# Mean activations to failure under probabilistic refresh

## 1. The model and its conventions

One DRAM row, the aggressor, is activated again and again. A neighbouring row, the victim, is disturbed by each activation. The memory controller protects the victim by drawing lots: at each activation it refreshes the victim with probability $p$. The question is how many activations pass, on average, before the victim fails.

The derivation rests on these premises.

1. The draws at different activations are independent, and each gives a refresh with the same probability $p$, where $0<p<1$. Write $q=1-p$ for the probability that an activation goes unrefreshed.
2. The victim receives no other refresh, and no other row disturbs it.
3. A counter records the activations since the last refresh of the victim. An unrefreshed activation raises it by one. A refreshed activation sets it to zero.
4. The victim fails when the counter first reaches the threshold $N_{\rm th}$, a positive integer written $N$ below. The counter starts at zero.

Premise 3 contains a convention: a refresh drawn at an activation also cancels the disturbance of that same activation. Section 4 shows what changes under the opposite convention.

Let $T$ be the number of the activation at which the victim fails, and let $M$ be its mean. Failure means that $N$ consecutive activations have gone unrefreshed, so $T$ is the waiting time for the first run of $N$ unrefreshed activations.

> **Stop and predict.** A given set of $N$ activations goes wholly unrefreshed with probability $q^N$. Is the mean waiting time therefore $q^{-N}$ activations?

Test the guess with $N=2$ and $q=1/2$. It gives 4. But the first two activations succeed in causing failure with probability $1/4$, and every other outcome takes at least three activations. Overlapping runs share activations, so the positions at which a run could end are not independent trials. The calculation has to follow the counter. It will give 6 for this case.

## 2. The mean is finite

The next section subtracts a multiple of a mean from both sides of an equation. That step needs the mean to be finite, so this comes first.

Cut the sequence of activations into separate blocks of length $N$. The blocks share no activations, so they are independent. Each is wholly unrefreshed with probability $q^N>0$. The number of blocks up to and including the first wholly unrefreshed one is geometrically distributed, with mean $q^{-N}$. The victim has failed by the end of that block at the latest. Hence

$$M\le N q^{-N}<\infty .$$

The same argument holds with $N$ replaced by any smaller positive run length.

## 3. A recurrence in the run length

Let $m_n$ be the mean number of activations needed for the counter, starting at zero, to reach $n$ for the first time. Then $m_0=0$ and $M=m_N$.

> **Stop and predict.** Suppose the counter has just reached $n-1$ for the first time. What can the next activation do, and how much work remains in each case?

The counter rises by at most one per activation, so it must pass through $n-1$ before it reaches $n$. Getting there takes $m_{n-1}$ activations on average. One more activation follows, with two possible outcomes:

- With probability $q$ it goes unrefreshed. The counter reaches $n$, and nothing remains to be done.
- With probability $p$ the victim is refreshed. The counter returns to zero. Future draws are independent of past ones, so a further $m_n$ activations are needed on average.

Adding the contributions gives

$$m_n=m_{n-1}+1+p\,m_n .$$

Since $m_n$ is finite, $p\,m_n$ may be subtracted from both sides. With $1-p=q$ this becomes

$$m_n=\frac{m_{n-1}+1}{q}.$$

The case $n=1$ gives $m_1=1/q$, the mean waiting time for a single unrefreshed activation.

## 4. Solving the recurrence

> **Stop and predict.** Work out $m_2$ and $m_3$ from $m_1=1/q$. What pattern appears?

Substitution gives

$$m_2=\frac1q+\frac1{q^2},\qquad m_3=\frac1q+\frac1{q^2}+\frac1{q^3}.$$

The pattern is

$$m_n=\sum_{k=1}^{n}q^{-k}.$$

It holds for $n=1$. If it holds for $n-1$, then the recurrence gives

$$m_n=q^{-1}+q^{-1}\sum_{k=1}^{n-1}q^{-k}
=q^{-1}+\sum_{k=2}^{n}q^{-k}
=\sum_{k=1}^{n}q^{-k},$$

so it holds for every positive integer $n$ by induction.

To sum the series, set $S=\sum_{k=1}^{N}q^{-k}$. Multiplying by $q$ shifts each exponent by one, so $qS=\sum_{k=0}^{N-1}q^{-k}$. In the difference $S-qS$ all terms cancel except the last of $S$ and the first of $qS$:

$$(1-q)S=q^{-N}-1 .$$

Since $1-q=p$, the mean number of activations to failure is

$$\boxed{M=\sum_{k=1}^{N}(1-p)^{-k}=\frac{(1-p)^{-N}-1}{p}}$$

For $N=2$ and $p=1/2$ this gives $(4-1)/(1/2)=6$, as announced. As $p\to0$ each term of the sum tends to 1, so $M\to N$: without protection, failure comes at activation $N$.

**The other convention.** Suppose instead that the disturbance of activation $N$ in a run causes failure before a refresh drawn at that activation can act. The counter must then reach $N-1$, after which the next activation causes failure whatever the draw. The mean becomes

$$m_{N-1}+1=q\,m_N=(1-p)M,$$

where the first equality is the recurrence. The change of convention multiplies the mean by $1-p$.

## 5. The same result by counting attempts

A second route checks the formula and explains its two factors. Split the history into attempts. An attempt starts with the counter at zero and ends either with a refresh or with failure.

> **Stop and predict.** What is the probability that an attempt ends in failure, and what is the mean length of an attempt?

An attempt ends in failure when its first $N$ activations all go unrefreshed, which has probability $q^N$. The number $A$ of attempts, including the one that fails, is therefore geometric with mean $q^{-N}$.

Let $L$ be the length of an attempt. It is at least $j$, for $1\le j\le N$, when the first $j-1$ activations go unrefreshed. It never exceeds $N$. The mean of a positive integer variable is the sum of its tail probabilities, so

$$\langle L\rangle=\sum_{j=1}^{N}P(L\ge j)=\sum_{j=1}^{N}q^{\,j-1}=\frac{1-q^N}{p}.$$

To apply Wald's identity, imagine that independent attempts continue after the failure. Their lengths are independent and identically distributed with finite mean. Whether to stop after a given attempt is decided by the attempts up to that point, and $A$ has finite mean. These are the conditions of the identity, which gives

$$M=\langle A\rangle\langle L\rangle=q^{-N}\,\frac{1-q^N}{p}=\frac{q^{-N}-1}{p}.$$

This agrees with the boxed result. Each attempt except the last ends in one refresh, so the mean number of refreshes before failure is $\langle A\rangle-1=q^{-N}-1=pM$.

## 6. The refresh probability needed for a fixed lifetime

Now turn the question round. A mean lifetime of $M$ activations is prescribed, with $M>N$ and $N\ge2$. Which $p$ delivers it?

Every term of $\sum_{k=1}^{N}(1-p)^{-k}$ increases with $p$. The sum rises continuously from $N$ as $p\to0$ to infinity as $p\to1$. Exactly one $p$ therefore gives the prescribed $M$.

Define $\lambda=-\ln(1-p)$, so that $(1-p)^{-k}=e^{k\lambda}$. Rearranging the boxed result and taking logarithms gives

$$N\lambda=\ln(1+pM).$$

The unknown appears on both sides, but on the right it stands inside a logarithm.

> **Stop and predict.** The ratio $M/N$ is the average of the $N$ numbers $e^{\lambda},e^{2\lambda},\dots,e^{N\lambda}$. Can you trap that average between two simple exponentials?

The average is smaller than the largest of the numbers, $e^{N\lambda}$. By the inequality of arithmetic and geometric means it is larger than their geometric mean. The exponents average to $(N+1)\lambda/2$, so

$$e^{(N+1)\lambda/2}<\frac MN<e^{N\lambda}.$$

Taking logarithms and solving for $\lambda$ gives

$$\frac{\ln(M/N)}{N}<\lambda<\frac{2\ln(M/N)}{N+1}.$$

It remains to return from $\lambda$ to $p$. Write $\lambda=\int_0^p ds/(1-s)$. The integrand lies between 1 and $1/(1-p)$, so $p\le\lambda\le p/(1-p)$, or equivalently $(1-p)\lambda\le p\le\lambda$. Combined with the bounds on $\lambda$, this yields

$$p=C\,\frac{\ln(M/N)}{N},\qquad 1-p<C<2 .$$

For small $p$ the factor $C$ is thus confined to a range of about 1 to 2. This is the precise sense in which the required probability scales as $1/N_{\rm th}$ up to logarithms: the lifetime enters through $\ln(M/N)$, and the threshold enters through $1/N$ and that same logarithm.

> **Stop and predict.** The threshold drops to half its value, and the lifetime $M$ must stay the same. Does $\lambda$ exactly double, more than double, or less than double?

At fixed $p$ a smaller threshold removes terms from the sum for $M$ and shortens the lifetime. Keeping $M$ fixed therefore requires a larger probability $p'>p$. Let $N'$ be the smaller threshold and $\lambda'=-\ln(1-p')$. Then

$$N'\lambda'=\ln(1+p'M)>\ln(1+pM)=N\lambda .$$

So $\lambda'/\lambda>N/N'$, and halving the threshold more than doubles $\lambda$. The excess is itself logarithmic:

$$N'\lambda'-N\lambda=\ln\frac{1+p'M}{1+pM}<\ln\frac{p'}{p}.$$

The inequality holds because $p(1+p'M)<p'(1+pM)$ reduces to $p<p'$.

## 7. What the mean says about early failure

A mean lifetime is not a guaranteed lifetime. The model also bounds the chance of failing early.

> **Stop and predict.** Suppose the first failure occurs at activation $t>N$. What must have happened at activation $t-N$?

The last $N$ activations, from $t-N+1$ to $t$, went unrefreshed. Had activation $t-N$ also gone unrefreshed, a run of $N$ would have been complete at $t-1$, and failure would have come earlier. So activation $t-N$ was refreshed. There was also no failure before it. These events concern separate draws, and together they are sufficient as well as necessary:

$$P(T=t)=P(T>t-N-1)\,p\,q^N\le p\,q^N,\qquad t>N .$$

Failure at activation $N$ itself has probability $q^N$. Summing up to some $n\ge N$ gives

$$P(T\le n)\le q^N\left[1+p(n-N)\right].$$

The result for the mean implies $p\,q^N=(1-q^N)/M$. Inserting this in the term proportional to $n$ gives

$$P(T\le n)\le\frac nM\,(1-q^N)+q^N(1-pN).$$

If $pN\ge1$, the last term is not positive, and therefore

$$P(T\le n)\le\frac nM .$$

For $n<N$ failure is impossible, so the bound holds there too. Under the condition $pN\ge1$, the chance of failing within the first tenth of the mean lifetime is at most one tenth.

## 8. Numerical illustration

Take a model of a DDR4 part with threshold $N_{\rm th}$ = 10000 and victim-refresh probability $p$ = 0.002 per activation. To convert activations into time, let the aggressor be activated at an assumed constant interval of 50 ns. The times below are therefore results of the model.

> **Stop and predict.** The product $pN$ is 20. Will the mean lifetime be a few times the threshold, or many orders of magnitude above it?

The exponential factor decides. Its value is $(1-p)^{-N}$ = 4.95 × 10⁸. Subtracting 1 and dividing by $p$ gives the mean number of activations to failure:

$$M=\frac{(1-p)^{-N}-1}{p}$$

which equals 2.47 × 10¹¹ activations. At the assumed interval this corresponds to 1.24 × 10⁴ s of uninterrupted hammering. Without protection the threshold would be reached after 0.500 ms.

The factor of Section 6 is $C=pN/\ln(M/N)$ = 1.17, inside its bounds. Since $pN>1$, the early-failure bound applies as well: the chance of failure within the first 1240 s is at most one tenth.

Finally, halve the threshold and demand the same $M$. Solving $N'\lambda'=\ln(1+p'M)$ numerically gives $p'$ = 0.00414. The required probability rises by a factor of 2.07: slightly more than the factor 2 of pure inverse proportionality, with the excess supplied by the logarithm.

The mean lifetime climbs more steeply with the refresh probability at the threshold of 10000 activations than at the halved threshold of 5000. Both curves show the boxed formula on a logarithmic scale, each with its threshold held fixed. They reach the prescribed lifetime, marked by the horizontal line, at $p$ = 0.002 and $p'$ = 0.00414 respectively.

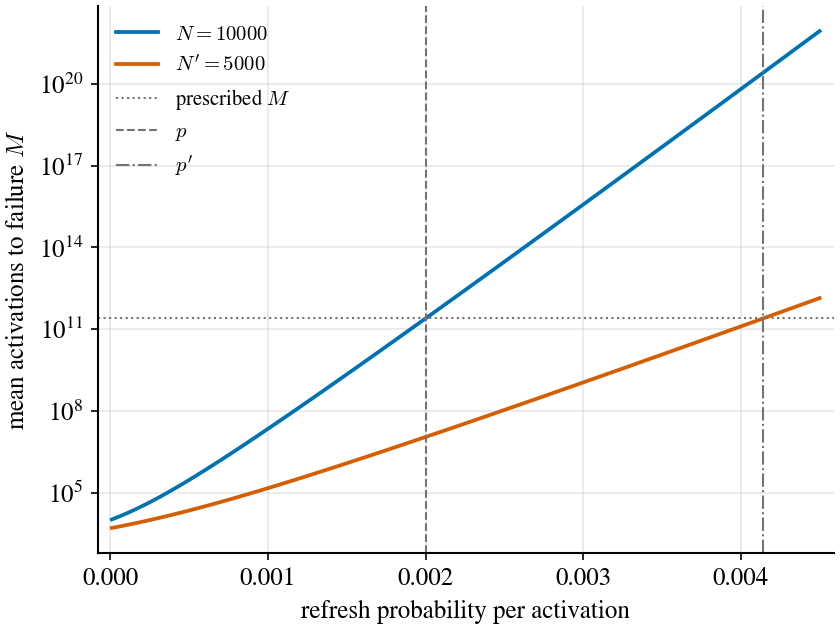

